# Root-mean-square and largest mismatch

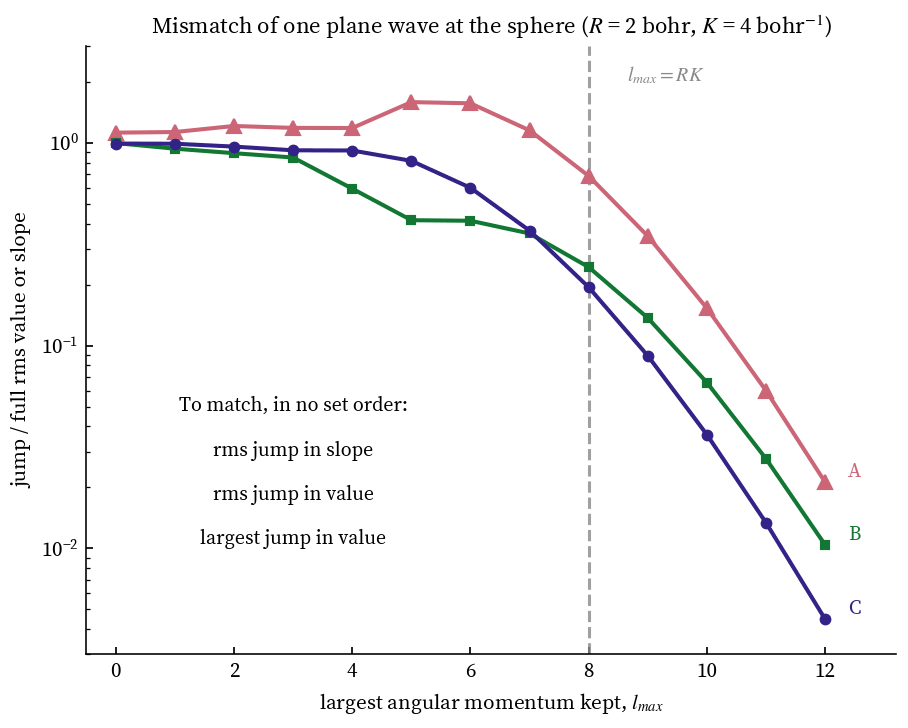

In the LAPW method, a basis function is a plane wave outside a sphere around each atom. Inside, it is built from radial functions, each with its own angular momentum $l$. Every component up to $l_{max}$ is joined smoothly at the surface. The components above $l_{max}$ are missing inside, and they make up the jump. The figure gives three measures of this mismatch, calculated for one plane wave with wavenumber $K$ and one sphere of radius $R$.

Components of different $l$ are orthogonal on the sphere, so each one adds its own positive share to a mean square. Keeping one more component can therefore never raise an rms jump, whether in value or in slope. Follow the curves from $l_{max}=4$ to 5: the one that climbs must be the largest jump.

How are the largest and the rms jump in value related? Far to the right of the dashed line, the first missing component dominates. At $l_{max}=12$ this is $l=13$, whose angular shape is the Legendre polynomial $P_{13}(\cos\theta)$, with $\theta$ measured from the direction of the wave. Its magnitude is 1 at the two poles, but its rms over the sphere is only $1/\sqrt{2l+1}=1/\sqrt{27}$. The largest jump should then exceed the rms jump by a factor of about

$$\sqrt{27}\approx 5.2 .$$

Now read the three points at $l_{max}=12$ and divide the highest by each of the others. One quotient is about 2, the other nearly 5. The second identifies the rms jump in value; the curve left over is the slope. The quotient falls a little short of 5.2 because components above $l=13$ are missing too.

On a logarithmic axis this quotient is a vertical distance, and it measures how unevenly the jump is spread. At $l_{max}=0$ the two value curves almost touch: the mismatch is nearly equally large all over the sphere. At $l_{max}=12$ they stand well apart, with the mismatch peaking at the poles.